# Coverage by temporary cascade zones with finite thermal lifetime

**Claim.** Ions strike a surface at random with flux $J$. Each leaves a damaged zone of projected area $A$, which anneals out after a random lifetime of mean $\tau$. The covered fraction at time $t$ after the beam is switched on is

$$f(t)=1-\exp\{-JA\tau\,[1-e^{-t/\tau}]\}.$$

It saturates at $1-e^{-JA\tau}$. The overlap dose rate $J^*=1/(A\tau)$ is the flux at which a surface point lies, on average, under one live zone in the steady state.

## 1. Premises and conventions

- **P1, hits.** Impact points form a Poisson process, uniform over the surface and in time, with $J$ hits per unit surface area and unit time. The surface is treated as an unbounded plane. The beam starts at $t=0$ on a surface without zones.
- **P2, zones.** Each hit creates a zone at once. All zones have the same projected shape $D$, of area $A$, placed relative to the impact point. Zones may overlap.
- **P3, lifetimes.** A live zone vanishes as a whole, with a constant probability $1/\tau$ per unit time. Lifetimes are independent of each other and of the hits. Overlap changes neither the area nor the lifetime of a zone.
- **P4, temperature.** The temperature is constant, so $\tau$ is constant.

Conventions:

- A zone is *live* from its creation until it vanishes.
- A point is *covered* if at least one live zone lies over it. Depth is projected out.
- $f(t)$ is the expected covered fraction of the surface.
- The dose is $\Phi=Jt$, in ions per area.
- The dimensionless flux is $x=JA\tau$.

## 2. From area fraction to one point

Take a region of area $S$. Let $\chi(\mathbf r,t)=1$ if $\mathbf r$ is covered at time $t$, and $0$ otherwise. Then

$$f(t)=\left\langle\frac1S\int_S\chi(\mathbf r,t)\,d^2r\right\rangle=\frac1S\int_S \Pr(\mathbf r\text{ covered at }t)\,d^2r .$$

The average may be moved inside the integral because $\chi$ is bounded and non-negative. By P1 and P2 all points are statistically alike, so the integrand is constant. Hence

$$f(t)=\Pr(\text{a fixed point is covered at }t).$$

This step needs no independence between neighbouring points. One zone covers many neighbours together, but an expected area requires one-point probabilities alone.

## 3. Hits that can cover the point

Fix the point $\mathbf r$. A hit at $\mathbf r'$ places a zone over $\mathbf r$ if $\mathbf r-\mathbf r'$ lies in $D$. The admissible positions $\mathbf r'$ form the shape $D$, inverted and shifted. Inversion and shift preserve area, so the admissible region has area $A$.

Call such hits *relevant*. By P1 they arrive at the rate $JA$, and their number $N$ in $[0,t]$ is Poisson distributed:

$$\Pr(N=n)=e^{-M}\frac{M^n}{n!},\qquad M=JAt=A\Phi .$$

## 4. Survival of one zone

Let $q(u)$ be the probability that a zone is still live at age $u$. By P3 the loss in $du$ is $q\,du/\tau$:

$$\frac{dq}{du}=-\frac q\tau,\quad q(0)=1\quad\Rightarrow\quad q(u)=e^{-u/\tau}.$$

The lifetime density is $-dq/du=e^{-u/\tau}/\tau$. Its mean is

$$\int_0^\infty \frac{u}{\tau}e^{-u/\tau}\,du=\tau ,$$

so $\tau$ is indeed the mean lifetime.

## 5. Survival of a relevant hit of unknown time

Given $N=n$, the $n$ arrival times of a uniform Poisson process are independent and uniformly distributed over $[0,t]$. A zone created at $t'$ has age $t-t'$ at the time of observation. The probability that a relevant zone is still live is therefore

$$s(t)=\frac1t\int_0^t e^{-(t-t')/\tau}\,dt'=\frac{\tau}{t}\left(1-e^{-t/\tau}\right).$$

Lifetimes are independent, so each of the $n$ zones is live with probability $s$, independently of the others.

## 6. Number of live zones over the point

Let $K$ be the number of live zones over the point. Given $n$ relevant hits, $K$ is binomial. Summing over $n$:

$$P_k=\Pr(K=k)=\sum_{n=k}^{\infty}e^{-M}\frac{M^n}{n!}\binom nk s^k(1-s)^{n-k}.$$

Insert $\binom nk=n!/[k!(n-k)!]$ and set $j=n-k$:

$$P_k=e^{-M}\frac{(Ms)^k}{k!}\sum_{j=0}^\infty\frac{[M(1-s)]^j}{j!}
=e^{-M}\frac{(Ms)^k}{k!}e^{M(1-s)}=e^{-Ms}\frac{(Ms)^k}{k!}.$$

Thus $K$ is again Poisson distributed. Its mean is

$$m(t)=Ms=JAt\cdot\frac\tau t\left(1-e^{-t/\tau}\right)=JA\tau\left(1-e^{-t/\tau}\right).$$

The point is uncovered if $K=0$, which has probability $P_0=e^{-m}$. Therefore

$$\boxed{f(t)=1-e^{-m(t)}=1-\exp\{-JA\tau\,[1-e^{-t/\tau}]\}}$$

The inner exponential describes thermal loss of zones. The outer exponential accounts for overlap.

## 7. Second route: balance of occupation numbers

The same result follows from rates. A point under $k$ live zones gains one at rate $JA$ and loses one at rate $k/\tau$, because each of the $k$ zones can vanish. Hence, with $P_{-1}=0$,

$$\frac{dP_k}{dt}=JA\,(P_{k-1}-P_k)+\frac{(k+1)P_{k+1}-kP_k}{\tau}.$$

Try $P_k=e^{-m}m^k/k!$. Three relations hold for this form:

- $dP_k/dt=\dot m\,(P_{k-1}-P_k)$
- $(k+1)P_{k+1}=mP_k$
- $kP_k=mP_{k-1}$

The balance becomes

$$\dot m\,(P_{k-1}-P_k)=\left(JA-\frac m\tau\right)(P_{k-1}-P_k).$$

It is satisfied for every $k$ if

$$\dot m=JA-\frac m\tau,\qquad m(0)=0 .$$

The solution is $m=JA\tau(1-e^{-t/\tau})$, as before.

**What the coverage itself obeys.** Set $k=0$ and use $f=1-P_0$:

$$\frac{df}{dt}=JA(1-f)-\frac{P_1}{\tau}.$$

A point becomes free when its last zone vanishes, so the loss term contains $P_1$, the singly covered fraction. Replacing $P_1$ by $f$ gives a different model:

$$\frac{dg}{dt}=JA(1-g)-\frac g\tau,\qquad g(\infty)=\frac{x}{1+x}.$$

That model frees a multiply covered point as fast as a singly covered one. For $x>0$, $e^x>1+x$, and so

$$g(\infty)=1-\frac1{1+x}<1-e^{-x}=f(\infty).$$

Under P1–P4 the replacement therefore underestimates the saturated coverage.

## 8. Limits

**Growth.** Since $\dot m=JAe^{-t/\tau}>0$, $f$ rises steadily with time.

**Early times.** Expand $m=JA\,(t-t^2/2\tau+\dots)$ and $f=m-m^2/2+\dots$:

$$f(t)=JAt-\frac{JA}{2}\left(\frac1\tau+JA\right)t^2+O(t^3).$$

The first term is the sum of all zone areas. In the second, $1/\tau$ comes from annealing and $JA$ from overlap.

**Permanent zones.** For $\tau\to\infty$ at fixed $t$, $m\to JAt$ and

$$f\to1-e^{-A\Phi}.$$

Coverage then depends on dose and no longer on dose rate.

**Saturation.** For $t\to\infty$ at fixed $\tau$,

$$f_\infty=1-e^{-JA\tau}=1-e^{-x}.$$

Coverage then depends on dose rate and no longer on dose. For finite $x$ it stays below 1, since free points are continually restored.

The covered fraction first follows the curve for permanent zones, then bends away below it and levels off at the saturated value; the two limits cross at $t=\tau$. Plotted are $f(t)$ and both limits against $t/\tau$, with the dimensionless flux held at $x=1$.

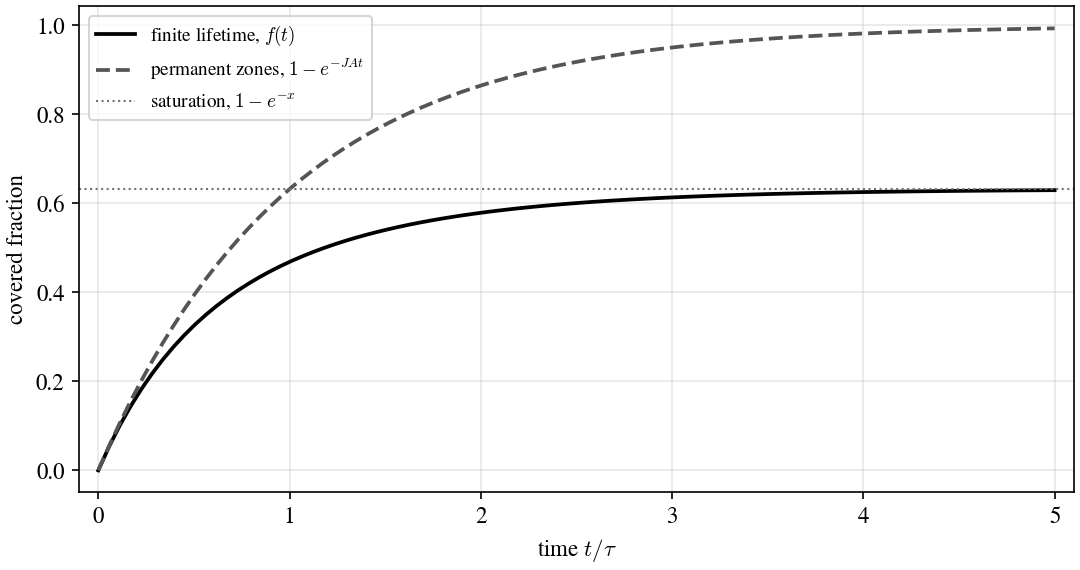

**Time to a chosen coverage.** For $0<f<f_\infty$, solve $m(t)=-\ln(1-f)$:

$$t=-\tau\ln\left[1+\frac{\ln(1-f)}{JA\tau}\right].$$

The bracket is positive because $-\ln(1-f)<JA\tau$ for $f<f_\infty$.

## 9. Dose-rate effect at fixed dose

Write $t=\Phi/J$ and $w=\Phi/(J\tau)$. Then

$$m=A\Phi\,\frac{1-e^{-w}}{w}=A\Phi\int_0^1e^{-wv}\,dv .$$

The integral falls as $w$ rises, and $w$ falls as $J$ rises. At equal dose, a higher flux thus leaves a larger covered fraction at the end of the implant. The cause is the shorter time available for annealing.

## 10. Meaning of the overlap dose rate

In the steady state the mean number of live zones over a point is $x=JA\tau$. Setting it to one gives

$$J^*=\frac1{A\tau},\qquad x=\frac J{J^*},\qquad f_\infty(J^*)=1-\frac1e .$$

**Singly covered area.** The steady singly covered fraction is $P_1=xe^{-x}$, with

$$\frac{dP_1}{dx}=(1-x)e^{-x}.$$

It peaks at $x=1$, that is, at $J=J^*$. Above $J^*$, more flux converts singly covered area into multiply covered area faster than it creates new singly covered area. The multiply covered fraction is

$$P_{\ge2}=1-(1+x)e^{-x},\qquad \frac{dP_{\ge2}}{dx}=xe^{-x}>0 .$$

It grows smoothly through $J^*$. The overlap dose rate is a crossover scale, without a jump in coverage.

**Contact between zones.** Let the zones be discs of radius $a$. Repeating sections 3 to 6 with an arbitrary region of area $B$ in place of the admissible region gives the number of live zone centres in $B$: it is Poisson distributed, with steady mean $JB\tau$. A new disc overlaps an old one if their centres are closer than $2a$. The relevant area is $B=\pi(2a)^2$, four times $A$. New hits are independent of earlier ones, so

$$\Pr(\text{new disc overlaps a live disc})=1-e^{-4x}.$$

This differs from $f_\infty$, which is the probability that the impact *point* itself is covered.

## 11. After the beam is switched off

Stop the beam at $t_1$ and let $m_1=m(t_1)$. A constant loss rate has no memory of age, so each live zone survives a further time $u$ with probability $e^{-u/\tau}$. Independent survival keeps the Poisson form, by the sum in section 6:

$$f(t_1+u)=1-\exp\left(-m_1e^{-u/\tau}\right).$$

The initial relative rate of loss is

$$-\frac1f\frac{df}{du}\bigg|_{u=0}=\frac1\tau\,\frac{m_1}{e^{m_1}-1}<\frac1\tau .$$

The inequality follows from $e^{m_1}>1+m_1$. Overlap delays the loss of coverage: where two zones lie over a point, both must vanish.

## 12. Two extensions

**Other lifetime laws.** Replace P3 by independent lifetimes $\ell$ with survival function $q(u)$ and finite mean. Sections 5 and 6 then give

$$m(t)=JA\int_0^tq(u)\,du .$$

As $t\to\infty$ the integral tends to the mean lifetime, because

$$\int_0^\infty q(u)\,du=\left\langle\int_0^\ell du\right\rangle=\langle\ell\rangle=\tau .$$

The saturated value $1-e^{-JA\tau}$ therefore holds for every such law. The factor $1-e^{-t/\tau}$ in the transient belongs to the exponential law.

**Several kinds of zone.** Let kind $i$ have flux $J_i$, area $A_i$ and mean lifetime $\tau_i$, with independent Poisson hits. A point is free if no kind covers it. The probabilities multiply:

$$1-f(t)=\exp\left[-\sum_iJ_iA_i\tau_i\left(1-e^{-t/\tau_i}\right)\right].$$

The steady exponent contains the flux-weighted mean of the product $A_i\tau_i$. If large zones also live longer, this mean is larger than the product of the separate means.

## 13. Thermal lifetime

Take the Arrhenius law as a further premise, with attempt rate $\nu$ and barrier $E$:

$$\frac1\tau=\nu e^{-E/k_BT}\quad\Rightarrow\quad J^*=\frac{\nu}{A}\,e^{-E/k_BT}.$$

If $A$, $\nu$ and $E$ do not depend on temperature, then

$$\frac{d\ln J^*}{d(1/k_BT)}=-E .$$

A hotter target has a higher overlap dose rate. At fixed flux its saturated coverage is lower.

## 14. Numerical illustration: antimony cascades in germanium

**Conditions.** Sb ions strike Ge held at 80 °C, which is 353.15 K with 0 °C at 273.15 K. The flux is $J=$ 2 × 10¹² cm$^{-2}$ s$^{-1}$ and the beam is on for $t=$ 1 s. The dose is 2.00 × 10¹² cm$^{-2}$.

**Assumed model parameters.** The zones are discs of assumed radius $a=$ 4 nm. The assumed attempt rate is $\nu=$ 10¹³ s$^{-1}$, and the assumed barrier is $E=$ 0.9 eV. Ion and target enter the model through these three values, so the results below are the model's.

**Zone area and lifetime.**

$$A=\pi a^2,\qquad \tau=\nu^{-1}e^{E/k_BT}.$$

These give $A=$ 50.3 nm² and $\tau=$ 0.698 s.

**Overlap dose rate.** $J^*=1/(A\tau)=$ 2.85 × 10¹² cm$^{-2}$ s$^{-1}$. The chosen flux lies below it, with $x=J/J^*=$ 0.702.

**Coverage at the end of the implant.** The mean number of live zones over a point is

$$m=x\left(1-e^{-t/\tau}\right),$$

which equals 0.534. The covered fraction is $f=1-e^{-m}=$ 0.414. Permanent zones at the same dose would cover $1-e^{-JAt}=$ 0.634.

**Steady state under continued irradiation.**

- Covered fraction: $f_\infty=1-e^{-x}=$ 0.504.
- Singly covered: $xe^{-x}=$ 0.348.
- Covered two or more times: $1-(1+x)e^{-x}=$ 0.156.
- Probability that a new disc overlaps a live one: $1-e^{-4x}=$ 0.940.

**Approach to saturation.** Coverage reaches the fraction 0.9 of $f_\infty$ after

$$t=-\tau\ln\left[1+\frac{\ln(1-f)}{x}\right],$$

with $f$ set to that fraction of $f_\infty$. The result is 1.38 s.

**Sensitivity to the barrier.** Raising the assumed barrier by 0.05 eV multiplies $\tau$ by 5.17 and divides $J^*$ by the same factor. The unchanged flux then lies above the overlap dose rate, and the saturated coverage becomes 0.973.